# Does all the subsurface oxygen return in the precursor pulse of Ru ALD?

**Question.** I am modelling oxygen-limited ALD of ruthenium on a defective, fine-grained Ru film. The film is 40 nm thick and starts free of dissolved oxygen. The O₂ pulse lasts 2 s and the precursor pulse 8 s. I describe transport along the grain boundaries by one effective diffusivity $D$, and I hold the near-surface oxygen concentration at $c_s$ during the O₂ pulse. For the growth per cycle I use

$$G=\frac{1}{\nu}\left[N_s+2c_s\sqrt{\frac{Dt}{\pi}}\right].$$

This counts every oxygen atom stored below the surface as available to the precursor. But those atoms have to diffuse back out, and the precursor pulse is finite. Where does the assumption enter, and how much does it cost me?

---

**Answer.** It enters when the oxygen that went *in* during the O₂ pulse is set equal to the oxygen that comes *out* during the precursor pulse. With your pulse times, at least 23.6 % of the stored oxygen stays behind in the first cycle. This fraction depends on the ratio of the pulse times, and both $D$ and $c_s$ cancel from it. To first order in $\sqrt{t/t_p}$, the corrected growth is

$$G_1\simeq\frac{1}{\nu}\left[N_s+2c_s\sqrt{\frac{Dt}{\pi}}-c_s\,t\sqrt{\frac{D}{\pi t_p}}\right],$$

where $t$ is the length of the O₂ pulse and $t_p$ that of the precursor pulse.

## Conventions and premises

- $G$ is the number of Ru atoms deposited per area and cycle. $N_s$ is the areal density of surface oxygen, restored in each O₂ pulse and used up in each precursor pulse. $\nu$ is the number of oxygen atoms consumed per Ru atom deposited.
- $c(x,\tau)$ is the number of dissolved oxygen atoms per film volume, averaged over grains and boundaries. The depth $x$ is measured from the surface, and $\tau$ is the time since the start of the first O₂ pulse. The inward flux is $-D\,\partial c/\partial x$ with constant $D$.
- The film is treated as a half-space, the surface stays at $x=0$, and the purges have zero duration.

## Where the assumption enters

During the O₂ pulse, the solution for an initially oxygen-free half-space is

$$c=c_s\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D\tau}}\right).$$

The inward flux at the surface is $c_s\sqrt{D/(\pi\tau)}$. Integrating it from $0$ to $t$ gives the stored amount per area,

$$M_0=2c_s\sqrt{\frac{Dt}{\pi}}.$$

So far this is a statement about uptake. Growth depends on another quantity, the amount $R_1$ that reaches the surface while the precursor is there:

$$G_1=\frac{N_s+R_1}{\nu}.$$

Your formula follows from this on setting $R_1=M_0$. That is the step to replace.

## Letting the oxygen diffuse back

Take the most favourable case: the precursor consumes oxygen so fast that $c=0$ at the surface throughout its pulse. The surface concentration is then $c_s$ up to $\tau=t$ and zero afterwards. This is a step up at $\tau=0$ plus an equal step down at $\tau=t$. The diffusion equation is linear, so the two responses add. For $\tau>t$,

$$c=c_s\left[\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D\tau}}\right)-\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D(\tau-t)}}\right)\right].$$

Since $\int_0^\infty \operatorname{erfc}(x/2a)\,dx=2a/\sqrt\pi$, the amount still in the film at the end of the precursor pulse is

$$M_{\rm left}=2c_s\sqrt{\frac{D}{\pi}}\left(\sqrt{t+t_p}-\sqrt{t_p}\right).$$

The returned amount is $R_1=M_0-M_{\rm left}$, or

$$R_1=2c_s\sqrt{\frac{D}{\pi}}\left(\sqrt t+\sqrt{t_p}-\sqrt{t+t_p}\right).$$

With $r=t_p/t$, the returned fraction is

$$f_1=\frac{R_1}{M_0}=1+\sqrt r-\sqrt{1+r}.$$

The retained fraction can be rewritten and expanded for large $r$:

$$1-f_1=\frac{1}{\sqrt{1+r}+\sqrt r}=\frac{1}{2\sqrt r}-\frac{1}{8r^{3/2}}+\dots$$

The first term, multiplied by $M_0$, is the correction quoted at the top:

$$\frac{M_0}{2}\sqrt{\frac{t}{t_p}}=c_s\,t\sqrt{\frac{D}{\pi t_p}}.$$

It is linear in the O₂ pulse time, so it bends the plot of $G_1$ against $\sqrt t$ downwards.

Why is $c=0$ the most favourable case? A slower surface reaction leaves $c\ge0$ at the surface. By the maximum principle, the concentration in the film is then nowhere lower than in the solution above. At least as much oxygen is left behind, so $1-f_1$ is a lower bound on the retained fraction.

## How large it is in your film

Your pulse times give $r=$ 4.0. To turn the fraction into a growth per cycle, I use these **assumed** model parameters:

- $D=$ 5 × 10⁻¹⁵ cm²/s
- $c_s=$ 5 × 10²¹ cm⁻³
- $N_s=$ 10¹⁵ cm⁻²
- $\nu=$ 5

The diffusion length $\sqrt{Dt}$ is then 1 nm, against a film thickness of 40 nm. The numbers for the first cycle are:

| Quantity | Full return | Finite precursor pulse |
|---|---:|---:|
| Subsurface oxygen returned (cm⁻²) | 5.64 × 10¹⁴ | 4.31 × 10¹⁴ |
| Growth $G$ (Ru atoms per cm² and cycle) | 3.13 × 10¹⁴ | 2.86 × 10¹⁴ |

Growth falls by 8.51 %. The first-order term alone gives a fall of 9.02 %. It overshoots because $\sqrt{1+r}+\sqrt r>2\sqrt r$.

The fall in $G$ belongs to the model, since it depends on the assumed parameters. In general it is

$$\frac{G_0-G_1}{G_0}=(1-f_1)\,\frac{M_0}{N_s+M_0},$$

where $G_0$ is the full-return value. Surface oxygen dilutes the effect. With the fast surface reaction, the relative fall in growth therefore cannot exceed $1-f_1$, whatever $D$, $c_s$, $N_s$ and $\nu$ are.

## Two consequences for the first cycle

**A longer precursor pulse helps slowly.** Suppose you want the retained fraction down to $\varepsilon$. Solving $\sqrt{1+r}-\sqrt r=\varepsilon$ gives

$$r=\frac{(1-\varepsilon^2)^2}{4\varepsilon^2}.$$

For $\varepsilon=$ 0.05, the precursor pulse would have to last 199 s after your 2 s O₂ pulse. Some oxygen diffuses deeper while the rest diffuses out, and the deep part returns late.

**The slope suffers more than the value.** At fixed $t_p$,

$$\frac{dG_1}{d\sqrt t}=\frac{2c_s}{\nu}\sqrt{\frac D\pi}\left(1-\sqrt{\frac{t}{t+t_p}}\right).$$

The bracket is 0.553 for your pulses, while $f_1$ is 0.764. If you read $c_s\sqrt D$ from the local slope of first-cycle growth with the full-return formula, you get the model's true value multiplied by that bracket. For $t\gg t_p$ the bracket tends to zero, and $R_1$ levels off at $2c_s\sqrt{Dt_p/\pi}$. The precursor pulse then sets the limit.

Full return gives a straight line against $\sqrt t$, whereas the growth with a finite precursor pulse bends away below it. The figure shows both for the first cycle, with $t_p$ fixed at 8 s and the assumed values of $D$, $c_s$, $N_s$ and $\nu$. The first-order correction stays close to the finite-pulse curve for short O₂ pulses, but it turns over at $t=t_p$, while the finite-pulse curve keeps rising.

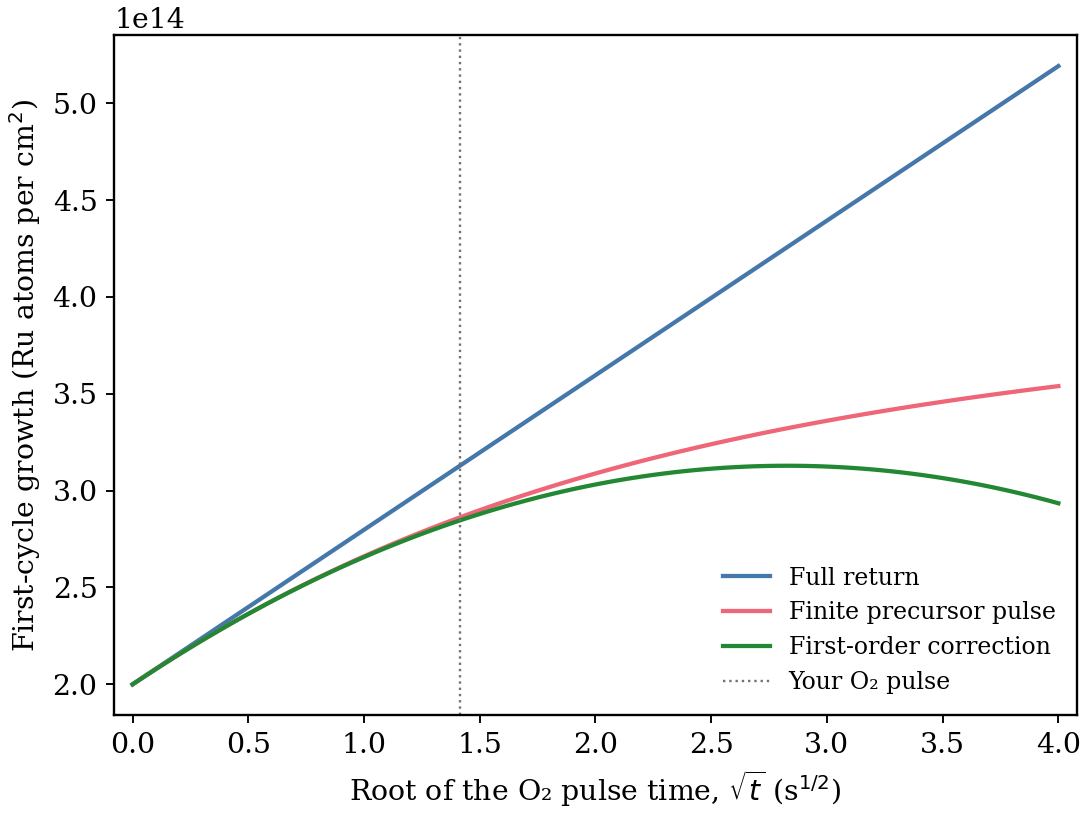

## What happens to the oxygen left behind?

It is there when the next cycle starts, so dropping full return also ends the oxygen-free starting condition for every later cycle. The same superposition handles this. Write $P=1+r$ for the cycle time in units of $t$, and add one step up and one step down per cycle. In units of $M_0$, the film contains

$$\sum_{j=0}^{k-1}\left[\sqrt{jP+1}-\sqrt{jP}\right]$$

at the end of the $k$-th O₂ pulse, and

$$\sum_{j=0}^{k-1}\left[\sqrt{(j+1)P}-\sqrt{jP+r}\right]$$

at the end of the $k$-th precursor pulse. The difference is the fraction of $M_0$ returned in cycle $k$:

$$f_k=\sum_{j=0}^{k-1}\left[\sqrt{jP+1}+\sqrt{jP+r}-\sqrt{jP}-\sqrt{(j+1)P}\right].$$

The two inner arguments have the same sum as the two outer ones. Because the square root is concave, each term is positive, so **the return rises from cycle to cycle**. The growth in cycle $k$ is $G_k=(N_s+f_kM_0)/\nu$.

To find the limit, insert

$$\sqrt y=\frac{1}{2\sqrt\pi}\int_0^\infty\frac{1-e^{-ys}}{s^{3/2}}\,ds$$

and sum the geometric series. The remaining shortfall is

$$1-f_\infty=\frac{1}{2\sqrt\pi}\int_0^\infty \frac{e^{-rs}\,(1-e^{-s})^2}{s^{3/2}\left(1-e^{-(1+r)s}\right)}\,ds .$$

The integrand is positive, so $f_k$ stays below 1. For large $r$, put $s=u/r$ and keep the leading power:

$$1-f_\infty\simeq\frac{1}{2\sqrt\pi\,r^{3/2}}\int_0^\infty\frac{\sqrt u}{e^u-1}\,du=\frac{\zeta(3/2)}{4\,r^{3/2}}.$$

The $r^{-1/2}$ term of the first cycle has cancelled: oxygen left by earlier cycles makes up for it. For your pulse times:

| Cycle | Returned amount divided by $M_0$ |
|---|---:|
| 1 | 0.764 |
| 10 | 0.885 |
| Half-space limit | 0.941 |

With the assumed $D$, the diffusion length over ten cycles, $\sqrt{10D(t+t_p)}$, is 7.07 nm. That is less than a fifth of your film thickness. The last row is the limit for a half-space; your finite film would need a boundary condition at its lower face before the sum could be carried to arbitrarily many cycles.

**For your calculation:** replace $\sqrt t$ by $\sqrt t+\sqrt{t_p}-\sqrt{t+t_p}$ in the first cycle. For later cycles, multiply the original subsurface term by $f_k$, as long as $\sqrt{Dk(t+t_p)}$ remains much smaller than the film thickness.